# Threshold of an oxide-capped hydrogen-terminated diamond MOSFET

**Student:** A p-channel transistor with an undoped body has no depletion charge. I don't see what is left to set its threshold.

**Lecturer:** Three things are left: the energy levels of gate and diamond, the fixed charge in the oxide, and the holes already present at threshold. We will take them one at a time, with these conventions.

- $q>0$ is the elementary charge, and every charge $Q$ is per area and carries its sign.
- $V_G$ is the gate voltage relative to the source. Source and drain are at the same potential, and no current crosses the oxide, so the diamond has one Fermi level $E_F$.
- $x$ runs from the gate at $x=0$ to the diamond surface at $x=t$. The oxide has permittivity $\varepsilon_{ox}$ and capacitance per area $C=\varepsilon_{ox}/t$.
- $V_{ox}$ is the potential at $x=0$ minus the potential at $x=t$.
- $\Phi_M$ is the gate work function, $\chi$ the electron affinity of the diamond surface and $E_g$ its gap, all as energies. The dipole of the hydrogen termination is contained in $\chi$. Neither oxide interface adds another dipole.
- $\eta=(E_{V,s}-E_F)/k_BT$ gives the position of the valence edge $E_{V,s}$ at the diamond surface. Positive $\eta$ means that the edge lies above the Fermi level.

## Problem 1: The energy ledger

**Lecturer:** Express $V_G$ through $\Phi_M$, $\chi$, $E_g$, $\eta$ and $V_{ox}$.

**Solution.**

**Student:** I set $E_F=0$ in the diamond. The valence edge at the surface is then at $k_BT\eta$, and the local vacuum level lies higher by the gap plus the affinity:

$$E_{vac,s}=k_BT\eta+E_g+\chi .$$

**Lecturer:** Good. Now the gate. A positive gate voltage lowers electron energies there, so its Fermi level is at $-qV_G$ and its vacuum level at

$$E_{vac,M}=\Phi_M-qV_G .$$

The two vacuum levels differ by the electrostatic energy across the oxide, $E_{vac,M}=E_{vac,s}-qV_{ox}$. Substitute both levels and solve:

$$V_G=\frac{\Phi_M-\chi-E_g}{q}-\frac{k_BT}{q}\eta+V_{ox}.\tag{1}$$

**Student:** That can't be complete. The oxide has its own electron affinity $\chi_{ox}$, and it sets the barriers on both sides.

**Lecturer:** Put it in and see. At $\eta=0$, the barrier from the gate Fermi level to the oxide conduction edge is $\Phi_M-\chi_{ox}$. The barrier from the diamond valence edge to the oxide conduction edge is $E_g+\chi-\chi_{ox}$. What enters the voltage is their difference.

**Student:** Which is $\Phi_M-\chi-E_g$. The oxide affinity cancels.

**Lecturer:** It does, under the premise that neither interface adds a dipole. An extra dipole would add its potential step to equation (1).

## Problem 2: The voltage across a charged oxide

**Lecturer:** The oxide holds a volume charge density $\rho(x)$. At its interface with the diamond sits a fixed sheet charge $Q_f$, and the diamond holds a hole charge $Q_p\ge 0$. The field vanishes deep in the diamond. Find $V_{ox}$.

**Solution.**

**Student:** I use Gauss's law on a box that starts at $x$ inside the oxide and ends deep in the diamond. No field leaves at the far end, so the flux entering at $x$ must account for all the charge inside:

$$\varepsilon_{ox}E(x)=-\left[\int_x^t\rho(y)\,dy+Q_f+Q_p\right].$$

**Lecturer:** The sign is right: positive charge in the box sends field lines back toward the gate. Since $E=-d\phi/dx$, the voltage is $V_{ox}=\int_0^tE\,dx$. Exchange the order of integration in the double integral. A charge at $y$ contributes for every $x$ between $0$ and $y$, so

$$\int_0^t\!dx\int_x^t\rho(y)\,dy=\int_0^t y\,\rho(y)\,dy .$$

Dividing by $\varepsilon_{ox}=Ct$ gives

$$V_{ox}=-\frac{1}{C}\left[Q_f+Q_p+\int_0^t\frac{x}{t}\,\rho(x)\,dx\right].\tag{2}$$

**Student:** So charge next to the gate has no effect, and charge at the diamond has its full effect.

**Lecturer:** Yes, the weight is $x/t$. For uniform $\rho$ the integral is $\rho t/2$, half of the total charge per area.

**Student:** The sign still bothers me. Negative fixed charge attracts holes, just as a negative gate does. Why does it push the voltage in (2) up?

**Lecturer:** Because we hold the surface condition fixed and ask which gate voltage produces it. If negative charge already pulls the valence edge up toward the Fermi level, the gate must be more positive to leave the edge in the same place. With $\rho=0$ and $Q_p=0$, the gate carries the charge $-Q_f$, which is positive when $Q_f$ is negative.

## Problem 3: The compact threshold

**Lecturer:** Define threshold by $E_F=E_{V,s}$, that is $\eta=0$. Take $\rho=0$ and first leave out the hole charge. What gate voltage results?

**Solution.**

**Student:** I insert (2) in (1) with $\eta=0$ and $Q_p=0$:

$$V_0=\frac{\Phi_M-\chi-E_g}{q}-\frac{Q_f}{C}.\tag{3}$$

There is no depletion term, because the undoped body has no ionised dopants. But I object to my own answer. The Fermi function equals one half at the Fermi level. If the valence edge sits there, states at the edge are half empty of electrons, so there are holes. How can $Q_p$ be zero?

**Lecturer:** At a nonzero temperature it can't. Let $Q_e$ denote the hole charge at $\eta=0$. Equations (1) and (2) then give

$$V_T=\frac{\Phi_M-\chi-E_g}{q}-\frac{Q_f+Q_e}{C}=V_0-\frac{Q_e}{C}.\tag{4}$$

**Student:** So the holes lower the threshold.

**Lecturer:** They do, since $Q_e>0$. To know by how much, we need $Q_e$.

## Problem 4: The holes present at threshold

**Lecturer:** Treat the diamond as a half-space of permittivity $\varepsilon_s$ with depth $z$ below its surface. The valence band is parabolic with effective density of states $N_v$. The hole density follows the local valence edge, and electrons in the conduction band are left out. Find $Q_p(\eta_s)$ for a surface value $\eta_s$, and then $Q_e=Q_p(0)$.

**Solution.**

**Lecturer:** We need the Fermi–Dirac integrals

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{u^j\,du}{1+e^{u-\eta}},\qquad \frac{dF_{3/2}}{d\eta}=F_{1/2}.$$

The hole density is $p=N_vF_{1/2}(\eta)$, with $\eta$ now a function of depth.

**Student:** The valence edge follows $-q\phi$, so $\eta''=-q\phi''/k_BT$. Poisson's equation $\phi''=-qp/\varepsilon_s$ turns this into

$$\eta''=\frac{F_{1/2}(\eta)}{\lambda^2},\qquad \lambda^2=\frac{\varepsilon_sk_BT}{q^2N_v}.$$

That is nonlinear. Do we need a numerical solution?

**Lecturer:** Not for the total charge. Multiply by $2\eta'$. Both sides become derivatives, and deep in the body $\eta\to-\infty$ and $\eta'\to0$, so

$$(\eta')^2=\frac{2F_{3/2}(\eta)}{\lambda^2}.$$

The total charge is $q\int_0^\infty p\,dz=qN_v\lambda^2\int_0^\infty\eta''\,dz=-qN_v\lambda^2\eta'(0)$. Since $\eta$ falls with depth, $\eta'(0)$ is the negative root:

$$Q_p(\eta_s)=qN_v\lambda\sqrt{2F_{3/2}(\eta_s)}=\sqrt{2\varepsilon_sk_BTN_vF_{3/2}(\eta_s)}.\tag{5}$$

**Student:** I'd like to see that in a case where the profile itself is known.

**Lecturer:** Take dilute holes, where $F_j(\eta)\to e^\eta$. With $s=z/\lambda$ the equation is $d^2\eta/ds^2=e^\eta$, and it is solved by

$$\eta(s)=\ln\frac{2}{w^2}-2\ln\left(1+\frac{s}{w}\right),\qquad e^{\eta(s)}=\frac{2}{(w+s)^2}.$$

Integrate the density directly: $\int_0^\infty 2\,ds/(w+s)^2=2/w$.

**Student:** At the surface $e^{\eta_s}=2/w^2$, so $\sqrt{2e^{\eta_s}}=2/w$. The two agree.

**Lecturer:** Now set $\eta_s=0$. Expand $1/(1+e^u)=\sum_{n\ge1}(-1)^{n+1}e^{-nu}$ and integrate term by term:

$$F_{3/2}(0)=\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^{5/2}}=\left(1-2^{-3/2}\right)\zeta(5/2).$$

This number is 0.867, and

$$Q_e=\sqrt{2\varepsilon_sk_BTN_v\left(1-2^{-3/2}\right)\zeta(5/2)}.\tag{6}$$

**Student:** Then when is the compact formula (3) right?

**Lecturer:** In the limit $T\to0$ with the band parameters fixed. For a parabolic band $N_v\propto T^{3/2}$, so (6) gives $Q_e\propto T^{5/4}$, which vanishes, and $V_T\to V_0$. At nonzero temperature, equation (4) is the gate voltage that satisfies the definition.

## Problem 5: When is the device normally on?

**Lecturer:** Call the device normally on if, at $V_G=0$, the valence edge at the surface lies above the Fermi level. Show that this is equivalent to $V_T>0$, and turn it into a condition on $Q_f$.

**Solution.**

**Student:** Isn't that true by definition? A p-channel device conducts below its threshold, so zero bias is "on" if the threshold is positive.

**Lecturer:** You have used that moving the gate down always moves the valence edge up. That needs a proof. Equations (1) and (2) with $\rho=0$ give the gate voltage for any surface position:

$$V_G(\eta)=V_0-\frac{k_BT}{q}\eta-\frac{Q_p(\eta)}{C}.\tag{7}$$

**Student:** The second term falls as $\eta$ rises. In the third, $Q_p$ grows with $F_{3/2}$, whose derivative $F_{1/2}$ is positive, so that term falls too. Thus $V_G$ is strictly decreasing in $\eta$.

**Lecturer:** It is also continuous and runs from $+\infty$ to $-\infty$, so each gate voltage belongs to one $\eta$. The value $V_G=0$ belongs to a positive $\eta$ exactly when $V_G(\eta=0)=V_T$ is positive. With (4), this reads

$$Q_f<Q^*,\qquad Q^*=\frac{C(\Phi_M-\chi-E_g)}{q}-Q_e.\tag{8}$$

**Student:** So sufficiently negative charge makes any such device normally on.

**Lecturer:** Yes, because $Q^*$ is finite. But look at its sign. If $Q^*$ is negative, the device needs negative charge to be on. If $Q^*$ is positive, it is on without any charge, and positive charge above $Q^*$ is needed to turn it off at zero bias.

## Problem 6: A ruthenium gate on hafnium oxide

**Lecturer:** The gate is ruthenium on 20 nm of HfO$_2$, at 300 K. Use the compiled polycrystalline work function of 4.7 eV (Tran 2019). For the rest we take a model:

- a hydrogen-terminated surface with an assumed affinity of −1.3 eV, the negative sign placing the conduction edge above the vacuum level;
- an assumed gap of 5.5 eV;
- an assumed relative permittivity of 20 for the oxide and 5.7 for the body;
- an assumed $N_v$ of 10¹⁹ cm$^{-3}$.

Compare three interface charges: an assumed 3 × 10¹² elementary charges per cm$^2$ with negative sign, none, and the same number with positive sign. Find the threshold, the state at zero bias and the charge that separates on from off. Then spread the negative charge through the oxide, and finally vary the thickness of the uncharged one.

**Solution.**

**Student:** First the energy term. The valence edge lies $\chi+E_g$ below the vacuum level, which is 4.20 eV, so

$$\frac{\Phi_M-\chi-E_g}{q}$$

is 0.500 V. The capacitance, written as $C/q$, is 5.53 × 10¹² elementary charges per cm$^2$ and volt. The chosen fixed charge therefore shifts the threshold by 0.543 V, upward if negative and downward if positive.

**Lecturer:** And the holes at the edge?

**Student:** Equation (6) gives $Q_e/q$ as 1.19 × 10¹² cm$^{-2}$, which lowers the threshold by 0.215 V. For the state at zero bias I set $V_G=0$ in (7), solve for $\eta$ numerically and put the root into (5).

| Fixed charge | $V_0$ (V) | $V_T$ (V) | $\eta$ at $V_G=0$ | $Q_p/q$ at $V_G=0$ (cm$^{-2}$) |
|---|---|---|---|---|
| negative | 1.04 | 0.828 | 4.42 | 5.13 × 10¹² |
| none | 0.500 | 0.285 | 1.87 | 2.50 × 10¹² |
| positive | −0.0429 | −0.258 | −3.34 | 2.40 × 10¹¹ |

**Lecturer:** Read off the signs.

**Student:** The first two thresholds are positive, and their $\eta$ at zero bias is positive as well: both devices are normally on. The third threshold and its $\eta$ are negative, so that device is normally off. But it still has holes in the last column. How is that off?

**Lecturer:** It is off in the sense we defined: the valence edge lies below the Fermi level. Equation (5) gives a positive $Q_p$ at every finite $\eta$, so the definition marks a position of the band edge, not the disappearance of holes. If you want a threshold at a chosen hole density instead, solve (5) for $\eta$ at that density and insert it in (7).

**Student:** And the separating charge from (8)?

**Lecturer:** $Q^*/q$ is 1.57 × 10¹² cm$^{-2}$, and it is positive. In this model the ruthenium gate needs no negative oxide charge to make the device normally on. Negative charge raises a threshold that is already positive.

**Student:** Had I used the compact formula, I would have put the boundary at 2.76 × 10¹² cm$^{-2}$.

**Lecturer:** Yes, and the difference between the two is $Q_e/q$. For a fixed charge between them, (3) would declare the device on while its valence edge lies below the Fermi level at zero bias.

**Student:** Now the spread charge. I keep the same negative total but distribute it uniformly through the oxide. By (2) it counts half, so the upward shift is halved while the hole term stays. The threshold becomes 0.556 V.

**Lecturer:** Still positive, so still normally on. And the thickness?

**Student:** With no fixed charge, a thicker oxide shouldn't matter. There is nothing in it to produce a larger voltage.

**Lecturer:** The holes at threshold have their counter-charge on the gate, and the field between them crosses the whole oxide. Set $Q_f=0$ in (4):

$$V_T=\frac{\Phi_M-\chi-E_g}{q}-\frac{Q_e\,t}{\varepsilon_{ox}}.$$

The threshold falls linearly with $t$ and reaches zero at

$$t^*=\frac{\varepsilon_{ox}(\Phi_M-\chi-E_g)}{qQ_e}.$$

**Student:** That is 46.5 nm for the model. Our oxide is thinner, which agrees with the positive threshold in the table. An uncharged oxide thicker than $t^*$ would make the device normally off.

**Lecturer:** And with fixed interface charge, the slope of $V_T$ against thickness is $-(Q_f+Q_e)/\varepsilon_{ox}$. It changes sign at $Q_f=-Q_e$: for charge more negative than that, a thicker oxide raises the threshold.

The threshold rises with thickness for the negative interface charge and falls for the other two, reaching zero at $t^*$ without fixed charge and in a thinner oxide with positive charge. The curves show $V_T$ from (4) against $t$ at 300 K, with fixed charges of 3 × 10¹² elementary charges per cm$^2$ of either sign and with none; the gate and the other model parameters are unchanged. Above the line $V_T=0$ the device is normally on, below it normally off.

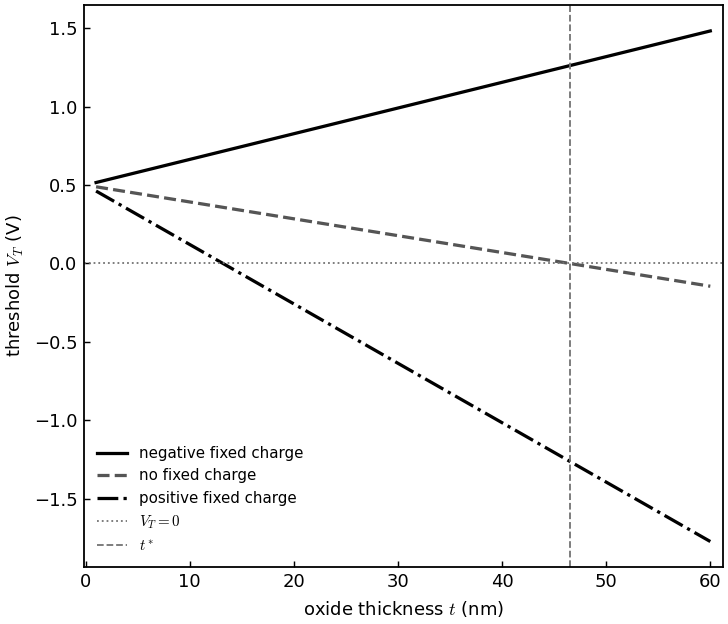

